# Critical thickness of a model Si$_{0.7}$Ge$_{0.3}$ layer on Si(001)

## Problem

A layer of Si$_{1-x}$Ge$_x$ with $x$ = 0.3 and uniform thickness $h$ lies coherently on a Si(001) substrate. A dislocation threads from the substrate through the layer to the free surface. When the part inside the layer, the threading segment, glides sideways, it leaves a misfit segment behind it in the interface. I set myself four tasks.

(a) Derive the Matthews–Blakeslee critical thickness $h_c$ from the balance of forces on the threading segment.

(b) Evaluate $h_c$ and find how it responds to the misfit and to the core parameter.

(c) For a layer of thickness $h_1$ = 15 nm, find the net force on the threading segment, the equilibrium strain and the equilibrium spacing of misfit dislocations.

(d) Find the largest Ge fraction for which a layer of thickness $h_1$ stays coherent in equilibrium.

**Data.** The elastic constants of Si are compiled values (Oses 2018, temperature not stated): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. The remaining parameters are assumed, so the results belong to the model layer that they define.

| Assumed quantity | Value |
|---|---|
| Cubic lattice parameter of the substrate, $a$ | 0.54 nm |
| Misfit per unit Ge fraction, $f_1$ | 0.04 |
| Core parameter, $\alpha$ | 2 |
| Alternative core parameters for part (b) | 1 and 4 |
| Slip system | $\tfrac{a}{2}\langle 110\rangle$ on $\{111\}$ |

I define the misfit as $f=(a_{\text{layer}}-a)/a$, where $a_{\text{layer}}$ is the lattice parameter of the unstrained layer, and I assume $f=f_1x$. This gives $f$ = 0.0120. A positive $f$ means that the coherent layer is compressed.

**Premises.**

1. Layer and substrate are linearly elastic and isotropic. Both have the constants obtained by averaging the Si stiffness tensor over all orientations (the Voigt average). Strains are kept to first order in $f$.
2. The substrate is semi-infinite and carries no misfit stress. The surface is flat and free of traction.
3. The dislocation is already present and is undissociated. Its Burgers vector has the same length in layer and substrate.
4. Glide meets no friction, and the step left on the surface is assigned no energy.
5. The threading segment moves without changing shape, so its own energy is constant. The misfit segment is long and straight.
6. The elastic field of the misfit segment is cut off at an outer radius $h$ and an inner radius $r_0=b/\alpha$, where $b$ is the length of the Burgers vector. I apply this description to thicknesses $h>b$.

## Solution

### 1. Isotropic constants

The contractions $C_{iijj}$ and $C_{ijij}$ of the stiffness tensor, summed over repeated indices, are unchanged by rotation. They therefore survive the orientational average. I equate their values for a cubic crystal to those for an isotropic solid with bulk modulus $B$ and shear modulus $\mu$:

$$3C_{11}+6C_{12}=9B,\qquad 3C_{11}+6C_{44}=3B+10\mu .$$

Solving these, and adding the isotropic relation for Poisson's ratio $\nu$, I get

$$B=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \nu=\frac{3B-2\mu}{2(3B+\mu)} .$$

The values are $B$ = 97.8 GPa, $\mu$ = 68.0 GPa and $\nu$ = 0.218.

### 2. Stress in the coherent layer

I count tension as positive and put $z$ along [001], pointing out of the substrate. Coherence imposes the strain $-f$ along every direction in the interface plane. The free surface requires $\sigma_{zz}=0$, and in a uniform layer this holds at all depths. With equal in-plane stresses $\sigma_\parallel$ and Young's modulus $2\mu(1+\nu)$, Hooke's law reads

$$-f=\frac{(1-\nu)\,\sigma_\parallel}{2\mu(1+\nu)} .$$

I write $\sigma_\parallel=-\sigma_0$, so that

$$\sigma_0=Mf,\qquad M=\frac{2\mu(1+\nu)}{1-\nu}. \tag{1}$$

The biaxial modulus is $M$ = 212 GPa, and the compressive stress has magnitude $\sigma_0$ = 2.54 GPa.

### 3. Geometry of the dislocation

I take the glide plane (111). It meets the interface along the unit vector $\mathbf t=[\bar110]/\sqrt2$, which is the direction of the misfit segment. The unit vector in the interface perpendicular to that segment is $\mathbf m=[110]/\sqrt2$. The triad $(\mathbf m,\mathbf t,\mathbf z)$ is right-handed.

For the Burgers vector I choose $\mathbf b=\tfrac a2[01\bar1]$, which lies in (111). Its length is $b=a/\sqrt2$ = 0.382 nm. Two angles enter the problem. The angle $\beta$ lies between $\mathbf b$ and the misfit line, and the angle $\lambda$ lies between $\mathbf b$ and $\mathbf m$:

$$\cos\beta=\frac{\mathbf b\cdot\mathbf t}{b}=\frac12,\qquad \cos\lambda=\frac{\mathbf b\cdot\mathbf m}{b}=\frac12 .$$

I orient the line so that it runs along $+\mathbf t$ in the interface and then turns up to the surface. Motion of the threading segment along $+\mathbf t$ then lengthens the misfit segment. Since $\mathbf t$ lies in (111), this motion is glide.

### 4. Driving force on the threading segment

The Peach–Koehler force on a line element $d\mathbf l$ is $d\mathbf F=(\boldsymbol\sigma\cdot\mathbf b)\times d\mathbf l$, and this form fixes my sign convention for $\mathbf b$. The misfit stress acts on the in-plane part of the Burgers vector:

$$\boldsymbol\sigma\cdot\mathbf b=-\sigma_0\,b\,(\cos\lambda\;\mathbf m+\cos\beta\;\mathbf t).$$

This vector is uniform in the layer. Integration along the threading segment therefore replaces $d\mathbf l$ by the end-to-end vector $\mathbf L=L_m\mathbf m+L_t\mathbf t+h\,\mathbf z$, whatever the shape of the segment. Using $\mathbf L\times\mathbf t=L_m\mathbf z-h\,\mathbf m$, I find the component of the force along $\mathbf t$:

$$F_\sigma=(\boldsymbol\sigma\cdot\mathbf b)\cdot(\mathbf L\times\mathbf t)=\sigma_0\,b\,h\cos\lambda. \tag{2}$$

The force is positive, so the misfit stress does work when the misfit segment lengthens. The chosen sense of $\mathbf b$ is thus the one that relieves the compression. The force grows linearly with thickness, with slope $\sigma_0b\cos\lambda$ = 0.485 N/m.

### 5. Restoring force from the misfit segment

The misfit segment has a screw component $b_s=b\cos\beta$ and an edge component $b_e=b\sin\beta$. At a distance $r$ from a straight dislocation in an infinite isotropic solid, the shear stresses on the glide plane along the two slip directions are

$$\tau_s=\frac{\mu b_s}{2\pi r},\qquad \tau_e=\frac{\mu b_e}{2\pi(1-\nu)r}.$$

Neither component produces a traction on this plane along the slip direction of the other, so their energies add. I create the dislocation by cutting along the glide plane and raising the offset of the two faces from zero to $\mathbf b$. The stress rises in proportion to the offset, which gives the work a factor of one half. With the cutoffs of premise 6, the energy per unit length is

$$E_\ell=\frac12\int_{b/\alpha}^{h}(\tau_sb_s+\tau_eb_e)\,dr=\frac{\mu b^2}{4\pi}\left(\cos^2\beta+\frac{\sin^2\beta}{1-\nu}\right)\ln\frac{\alpha h}{b}.$$

Because $(1-\nu)\cos^2\beta+\sin^2\beta=1-\nu\cos^2\beta$, this becomes

$$E_\ell=D\ln\frac{\alpha h}{b},\qquad D=\frac{\mu b^2\,(1-\nu\cos^2\beta)}{4\pi(1-\nu)}. \tag{3}$$

Adding a constant core energy $E_{\text{core}}$ per unit length is equivalent to multiplying $\alpha$ by $\exp(E_{\text{core}}/D)$. I therefore regard the core energy as contained in $\alpha$.

An advance $ds$ of the threading segment creates a length $ds$ of misfit line and costs $E_\ell\,ds$. Hence $E_\ell$, an energy per length, is also the force that pulls the segment back. Its prefactor is $D$ = 9.54 × 10⁻¹⁰ N.

### 6. Force balance: part (a)

The net force along $\mathbf t$ is $F_\sigma-E_\ell$. The critical thickness is the thickness at which it vanishes. From (1), (2) and (3),

$$\frac{2\mu(1+\nu)}{1-\nu}\,f\,b\,h_c\cos\lambda=\frac{\mu b^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}\ln\frac{\alpha h_c}{b}.$$

The factor $\mu/(1-\nu)$ cancels because premise 1 gives layer and substrate the same constants. I am left with

$$\boxed{\,h_c=\frac{b\,(1-\nu\cos^2\beta)}{8\pi(1+\nu)\,f\cos\lambda}\,\ln\frac{\alpha h_c}{b}\,} \tag{4}$$

This result holds under premises 1 to 6. I call the length in front of the logarithm $A$. It equals $D/(\sigma_0b\cos\lambda)$, a force divided by a force per length.

### 7. Choice of root and numerical value: part (b)

Equation (4) is implicit, so I count its roots before solving it. With $y=h/A$ and $\kappa=\alpha A/b$, the net force is

$$F_\sigma-E_\ell=D\,[\,y-\ln(\kappa y)\,].$$

The bracket is convex and tends to $+\infty$ both as $y\to0$ and as $y\to\infty$. Its minimum lies at $y=1$ and has the value $1-\ln\kappa$. There are therefore two roots when $\kappa>e$, one on each side of $h=A$.

For my data,

$A$ = (9.54 × 10⁻¹⁰ N)/(0.485 N/m) = 1.97 nm,

and $\kappa$ = 10.3, which exceeds $e$. The smaller root is 0.213 nm. It lies below $b$, outside the range of premise 6, and I discard it. Between $b$ and the larger root the net force is negative, and a misfit segment shrinks. Above the larger root the net force is positive, and the segment lengthens. The larger root is the critical thickness.

To find it I iterate $h\mapsto A\ln(\alpha h/b)$. This map is increasing and, above $h_c$, returns a value smaller than its argument. A sequence started above $h_c$ thus decreases to $h_c$. Starting from 15 nm, I obtain 8.58 nm, 7.48 nm, 7.21 nm and 7.14 nm. The limit is

**$h_c$ = 7.11 nm**, or 18.6 Burgers vector lengths.

Substituting back, I find $F_\sigma$ = 3.45 × 10⁻⁹ N from (2) and $E_\ell$ = 3.45 × 10⁻⁹ N from (3), so the forces balance.

For the response to the parameters I differentiate $h_c=A\ln(\alpha h_c/b)$ at fixed $b$ and $\nu$, using $A\propto1/f$:

$$(h_c-A)\,d\ln h_c=-h_c\,d\ln f+A\,d\ln\alpha .$$

It follows that

$$\frac{\partial\ln h_c}{\partial\ln f}=-\frac{h_c}{h_c-A},\qquad \frac{\partial\ln h_c}{\partial\ln\alpha}=\frac{A}{h_c-A}.$$

The two derivatives are −1.38 and 0.382. Since $h_c>A$, the critical thickness falls faster than $1/f$ as the misfit rises. Solving (4) again with the alternative core parameters gives $h_c$ = 5.09 nm for $\alpha$ = 1 and $h_c$ = 8.92 nm for $\alpha$ = 4. The thickness $h_1$ exceeds the critical thickness for all three choices. I continue with $\alpha$ = 2.

### 8. The thicker layer: part (c)

At $h_1$ = 15 nm the driving force in the coherent layer is $F_\sigma$ = 7.28 × 10⁻⁹ N, and the restoring force is $E_\ell$ = 4.16 × 10⁻⁹ N. The net force is **3.12 × 10⁻⁹ N**, directed so as to lengthen the misfit segment.

To find where relaxation ends I add three premises. Enough threading segments are available to build two orthogonal arrays of misfit lines, each with spacing $p$. The screw components alternate in sign within each array, so they leave no mean in-plane shear. The total energy is that of the mean strain plus $E_\ell$ per unit length of line, with no further interaction between lines.

Each line takes up a displacement $b\cos\lambda$ in the interface, perpendicular to itself. Each array therefore relieves the strain

$$\delta=\frac{b\cos\lambda}{p}$$

in one direction, and the two together leave a biaxial compression of magnitude $\varepsilon=f-\delta$. Its energy density is $\tfrac12\sigma_{ij}\varepsilon_{ij}=M\varepsilon^2$. The line length per unit area is $2/p$, so the energy per unit area of interface is

$$U(\delta)=Mh\,(f-\delta)^2+\frac{2E_\ell\,\delta}{b\cos\lambda}.$$

Its derivative is

$$\frac{dU}{d\delta}=-\frac{2}{b\cos\lambda}\,\bigl(M\varepsilon\,b\,h\cos\lambda-E_\ell\bigr).$$

The bracket is the net force on a threading segment, with $f$ replaced by the remaining strain $\varepsilon$. At $\delta=0$ the first dislocations thus lower the energy when $h>h_c$, and the energy criterion agrees with (4). Since $U$ is convex in $\delta$, its minimum for $h>h_c$ lies where the bracket vanishes:

$$\varepsilon_{\text{eq}}=\frac{E_\ell}{M\,b\,h\cos\lambda}=f\,\frac{h_c}{h}\,\frac{\ln(\alpha h/b)}{\ln(\alpha h_c/b)}. \tag{5}$$

At $h_1$ this gives **$\varepsilon_{\text{eq}}$ = 0.00686**. The relieved strain is $\delta$ = 0.00514, which is 42.8 % of the misfit. The spacing follows as

$p=b\cos\lambda/\delta$ = (0.191 nm)/0.00514 = **37.2 nm**.

This exceeds $2h_1$, so the cutoff cylinders of radius $h_1$ around neighbouring parallel lines do not overlap.

Inserting (5) into $U$ gives $U_{\text{eq}}=Mh(\varepsilon_{\text{eq}}^2+2\varepsilon_{\text{eq}}\delta)=Mh(f^2-\delta^2)$. Relaxation lowers the energy from 0.458 J/m² in the coherent state to 0.374 J/m².

### 9. Largest coherent composition: part (d)

A coherent layer of thickness $h_1$ is stable against the extension of misfit segments as long as $Mf\,b\,h_1\cos\lambda\le E_\ell$. In this model $M$, $b$ and $E_\ell$ do not depend on $x$. The condition is therefore $f_1x\le\varepsilon_{\text{eq}}(h_1)$, and the limiting composition is

$$x_{\max}=\frac{b\,(1-\nu\cos^2\beta)}{8\pi(1+\nu)\,f_1h_1\cos\lambda}\,\ln\frac{\alpha h_1}{b}.$$

The model layer of thickness 15 nm stays coherent in equilibrium up to **$x_{\max}$ = 0.172**. At the stated composition $x$ = 0.3 it stays coherent in equilibrium up to the thickness $h_c$ = 7.11 nm.

Solving the force balance (4) at each composition, with $f_1$ = 0.04 and with $b$ and $\nu$ fixed, I obtain the plotted curves of $h_c$ against $x$ for $\alpha$ = 1, 2 and 4. A layer below its curve stays coherent in equilibrium, and this limit falls faster than $1/x$ and rises with $\alpha$. The curve for $\alpha$ = 2 crosses the thickness $h_1$ = 15 nm at $x_{\max}$ = 0.172, and at $x$ = 0.3 all three curves lie below $h_1$.

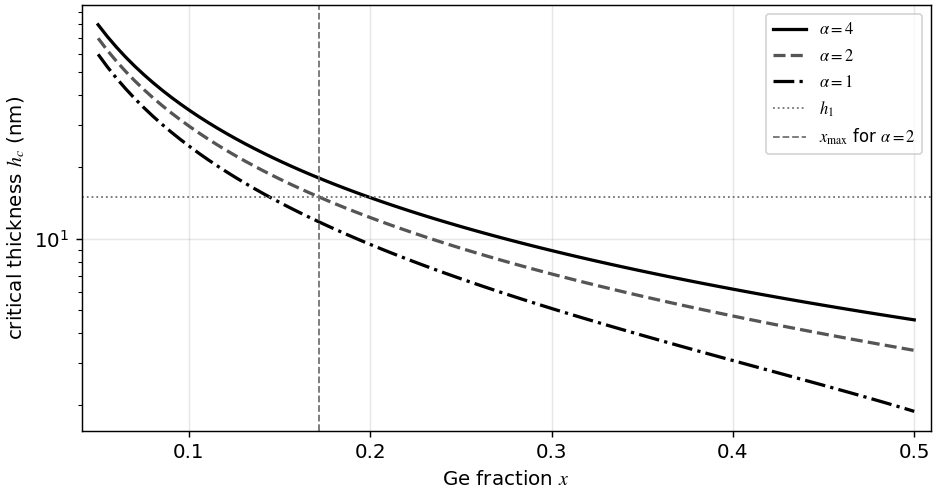

